# Acoustic sensing of a dilute precursor: first-order response

**Conventions.** The gas contains carrier 0 and precursor 1. The mole fraction $x$ is moles of precursor per mole of mixture. $M$ is the molar mass, $C$ the molar heat capacity at constant pressure, $R$ the gas constant and $\gamma$ the ratio of the heat capacities at constant pressure and constant volume. Subscripts 0 and 1 mark the pure components; symbols without a subscript belong to the mixture. The sound speed is $c$, with $c_0=c(x=0)$, and the relative shift is $\delta=(c-c_0)/c_0$.

**Premises.** Both components and their mixture are ideal gases. Composition is uniform and does not change during an acoustic cycle: there is no reaction, condensation or demixing. Internal molecular motions stay in equilibrium with the local temperature. Viscosity and heat conduction are left out of the model, and the sound amplitude is small. Carrier and mixture are compared at the same temperature $T$.

## Problem 1. Sound speed at fixed composition

Show that a small plane disturbance in an ideal gas travels at a speed given by $c^2=\gamma RT/M$.

**Solution.** Let the gas at rest have density $\rho_0$ and pressure $p_0$, and let the disturbance add $\rho'$, $p'$ and a velocity $u$ along $z$. To first order, conservation of mass and momentum read

$$\frac{\partial\rho'}{\partial t}+\rho_0\frac{\partial u}{\partial z}=0,\qquad \rho_0\frac{\partial u}{\partial t}+\frac{\partial p'}{\partial z}=0 .$$

Without dissipation or heat flow each parcel keeps its entropy $s$, so $p'=(\partial p/\partial\rho)_s\,\rho'$. Differentiating the first equation with respect to $t$, the second with respect to $z$, and eliminating $u$ gives

$$\frac{\partial^2\rho'}{\partial t^2}=c^2\,\frac{\partial^2\rho'}{\partial z^2},\qquad c^2=\left(\frac{\partial p}{\partial\rho}\right)_s .$$

The derivative follows from the first law. One mole with volume $V$ obeys $pV=RT$, and its heat capacity at constant volume is $C-R$. In a reversible adiabatic change,

$$(C-R)\,dT=-p\,dV . \tag{1}$$

Differentiating $p=RT/V$ and inserting (1) gives

$$dp=\frac{R\,dT}{V}-\frac{p\,dV}{V}=-\left(\frac{R}{C-R}+1\right)\frac{p\,dV}{V}=-\gamma\,\frac{p\,dV}{V},\qquad \gamma=\frac{C}{C-R}.$$

Since $\rho=M/V$, we have $d\rho/\rho=-dV/V$. Therefore

$$c^2=\frac{\gamma p}{\rho}=\frac{\gamma RT}{M}. \tag{2}$$

## Problem 2. The speed as a function of composition

Express $c/c_0$ through $x$ and the properties of the pure components, without assuming that $x$ is small.

**Solution.** One mole of mixture holds $1-x$ moles of carrier and $x$ moles of precursor. Mass is additive. The enthalpy of an ideal gas mixture is the sum of the component enthalpies, each a function of $T$, and its temperature derivative at fixed composition is the heat capacity. Hence

$$M=(1-x)M_0+xM_1,\qquad C=(1-x)C_0+xC_1 . \tag{3}$$

The heat-capacity ratio itself is not averaged: it has to be formed from the averaged $C$. Introduce the contrasts

$$a=\frac{M_1}{M_0}-1,\qquad b=\frac{C_1}{C_0}-1 .$$

Then $M=M_0(1+ax)$ and $C=C_0(1+bx)$. For the heat capacity at constant volume,

$$C-R=(C_0-R)+x(C_1-C_0)=(C_0-R)(1+\gamma_0 bx),$$

because $C_0/(C_0-R)=\gamma_0$. Inserting these expressions in (2) and dividing by the carrier value at the same $T$ yields

$$\frac{c^2}{c_0^2}=\frac{1+bx}{(1+\gamma_0 bx)(1+ax)} . \tag{4}$$

Pressure has cancelled. Temperature enters (4) through the heat capacities alone. The composition appears in the products $ax$, $bx$ and $\gamma_0bx$, so an expansion for a dilute precursor requires these products to be small, which is a stronger demand than small $x$ when a contrast is large.

## Problem 3. Response of the heat-capacity ratio

Find the first-order change of $\ln\gamma$ when precursor is added, and explain its sign.

**Solution.** From $\gamma=C/(C-R)$,

$$\frac{d\ln\gamma}{dC}=\frac1C-\frac1{C-R}=-\frac{R}{C(C-R)} .$$

Equation (3) gives $dC/dx=C_1-C_0$. At $x=0$, using $R/(C_0-R)=\gamma_0-1$,

$$\left.\frac{d\ln\gamma}{dx}\right|_{0}=-\frac{R}{C_0-R}\,\frac{C_1-C_0}{C_0}=-(\gamma_0-1)\left(\frac{C_1}{C_0}-1\right). \tag{5}$$

The sign can be read from (1), which may be written $dT/T=-[R/(C-R)]\,dV/V$. A larger $C$ reduces the heating produced by a given compression. The pressure then rises less, and the gas is acoustically softer. A precursor with $C_1>C_0$ therefore lowers $\gamma$.

## Problem 4. The small-concentration law

Combine the responses of mass and heat capacity, and find when they cancel.

**Solution.** At fixed $T$, the logarithm of (2) gives

$$d\ln c=\tfrac12\left(d\ln\gamma-d\ln M\right).$$

The mass part is $d\ln M/dx=M_1/M_0-1$ at $x=0$. With (5), the shift to first order in $x$ is

$$\boxed{\;\delta=-\frac{x}{2}\left[\left(\frac{M_1}{M_0}-1\right)+(\gamma_0-1)\left(\frac{C_1}{C_0}-1\right)\right]\;} \tag{6}$$

or $\delta=-Kx/2$ with

$$K=a+(\gamma_0-1)b .$$

If the precursor exceeds the carrier in both molar mass and molar heat capacity, both terms of $K$ are positive and the sound slows down. The first-order response vanishes when

$$\frac{M_1}{M_0}=1-(\gamma_0-1)\left(\frac{C_1}{C_0}-1\right).$$

For $C_1>C_0$ this requires a precursor lighter than the carrier.

## Problem 5. Second-order term and inversion of a reading

Find the term in $x^2$ that follows (6). Use it to correct a concentration obtained from the linear law, for $K\neq0$.

**Solution.** Take half the logarithm of (4) and use $\ln(1+u)=u-u^2/2+O(u^3)$:

$$\ln\frac{c}{c_0}=-\frac{Kx}{2}+\frac{x^2}{4}\left[a^2+(\gamma_0^2-1)b^2\right]+O(x^3).$$

Exponentiation adds half the square of the linear term, $K^2x^2/8$. Thus

$$\delta=-\frac{Kx}{2}+Qx^2+O(x^3),\qquad Q=\frac{K^2}{8}+\frac{a^2+(\gamma_0^2-1)b^2}{4}. \tag{7}$$

Because $\gamma_0>1$, no term of $Q$ is negative. For $K>0$ the quadratic term therefore opposes the linear drop in speed.

A linear calibration converts a measured shift to $x_{\rm lin}=-2\delta/K$. Equation (7) gives $x_{\rm lin}=x-(2Q/K)x^2+O(x^3)$. Solving for $x$ to second order,

$$x=x_{\rm lin}+\frac{2Q}{K}\,x_{\rm lin}^2+O(x_{\rm lin}^3). \tag{8}$$

## Problem 6. A temperature change that imitates precursor

Pure carrier has a temperature-independent $C_0$. What small temperature change gives the same first-order shift as a mole fraction $x$ of precursor at constant temperature?

**Solution.** For pure carrier with constant $C_0$, equation (2) gives $c\propto T^{1/2}$, hence $\delta=\Delta T/(2T)$ to first order. Equating this to $-Kx/2$ gives

$$\Delta T=-KxT . \tag{9}$$

For $K>0$, cooling imitates added precursor and warming imitates its loss. An uncorrected temperature error $\Delta T$ produces a concentration error of magnitude $|\Delta T|/(|K|T)$.

## Problem 7. Bis(cyclopentadienyl)magnesium at 50 ppm in hydrogen

A delivery line at 300 K carries hydrogen with 50 ppm by mole of the vapour Mg(C₅H₅)₂, present as single molecules. Calculate the sound-speed shift, the frequency shift of a plane half-wave resonator of length 10 cm with rigid ends, the error of the linear concentration scale, and the temperature change that would imitate the signal.

The atomic masses are 24.305 amu for Mg, 12.011 amu for C and 1.008 amu for H. The heat capacities are assumed model parameters, constant in temperature: $C_0/R=$ 3.5 for the carrier and $C_1/R=$ 20 for the precursor. The numerical results below are those of this model.

**Solution.** The precursor molecule contains one Mg, ten C and ten H atoms, so its mass is 154.50 amu. The mass of H₂ is 2.016 amu. Molar masses have the same ratio as molecular masses, which gives $a=$ 75.63. The assumed heat capacities give $\gamma_0=$ 1.40 and $b=$ 4.71.

The two parts of (6) are:

| Contribution | Value in $K$ | Reduction of $c$, in per cent |
|---|---:|---:|
| Molar mass, $a$ | 75.63 | 0.189 |
| Heat capacity, $(\gamma_0-1)b$ | 1.89 | 0.00471 |
| Sum | 77.52 | 0.194 |

The mass term is the larger one. The heat-capacity term supplies 2.4 per cent of the signal. Raising the assumed $C_1$ by one half, with all other inputs fixed, would raise the calculated signal by 1.5 per cent.

**Speed and frequency.** Equation (2) gives $c_0=$ 1316 m/s for the carrier. The precursor lowers this speed by 2.55 m/s. In the resonator the gas velocity vanishes at both ends, so the lowest mode has a wavelength $2L$ and a frequency $f=c/(2L)$. At fixed length $\Delta f/f_0=\delta$, where $f_0$ is the carrier frequency. With $f_0=$ 6581 Hz, the frequency falls by 12.8 Hz.

**Linearity.** The largest contrast gives $ax=$ 0.00378. Evaluating (4) without expansion gives a reduction of 0.1933 per cent, compared with 0.1938 per cent from (6). A linear scale applied to the unexpanded shift would report 49.86 ppm. The correction (8) changes this reading to 50.00 ppm.

The mole fraction $x$ is varied in the plot of $\delta$ well beyond the stated mixture, with the molar masses and the assumed heat capacities $C_0/R=$ 3.5 and $C_1/R=$ 20 held fixed. The three curves merge for a dilute precursor. As $x$ grows, the linear law (6) increasingly overstates the drop in speed given by (4), while the second-order form (7) stays closer and slightly understates it.

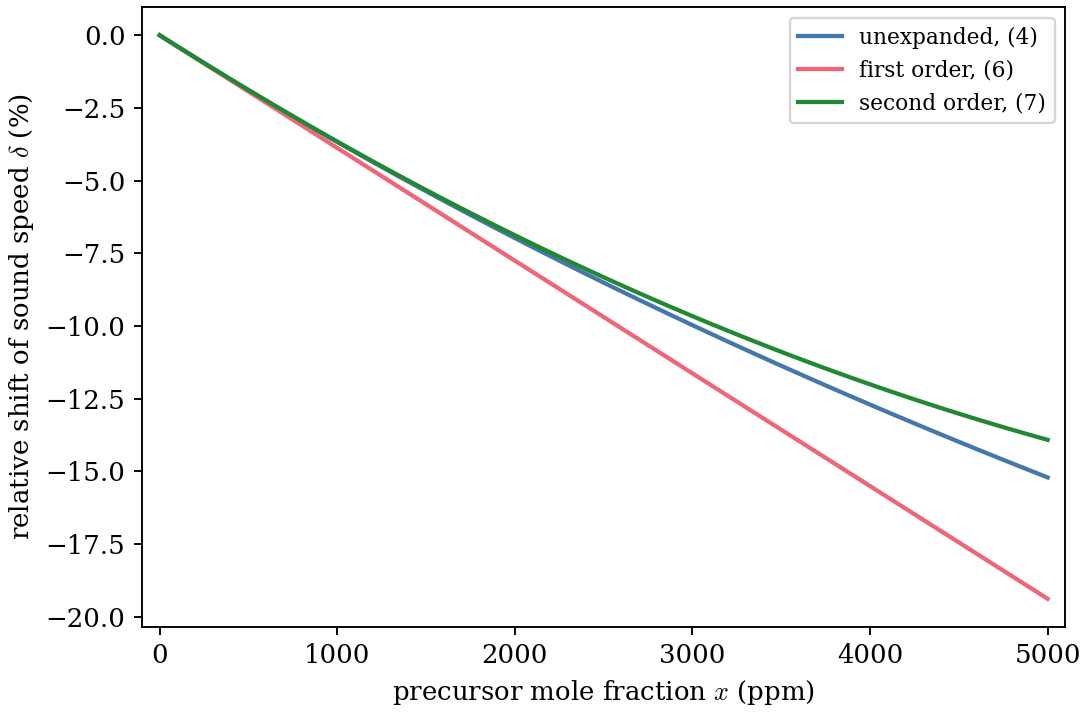

**Temperature.** By (9), cooling pure carrier by 1.16 K would imitate the whole precursor signal. To keep the temperature-induced concentration error below 1 ppm, the temperature must be known to better than 23.3 mK.

The final response is

$$\delta=-\frac{Kx}{2},$$

a reduction of the sound speed by 0.194 per cent for the stated mixture and the assumed heat capacities.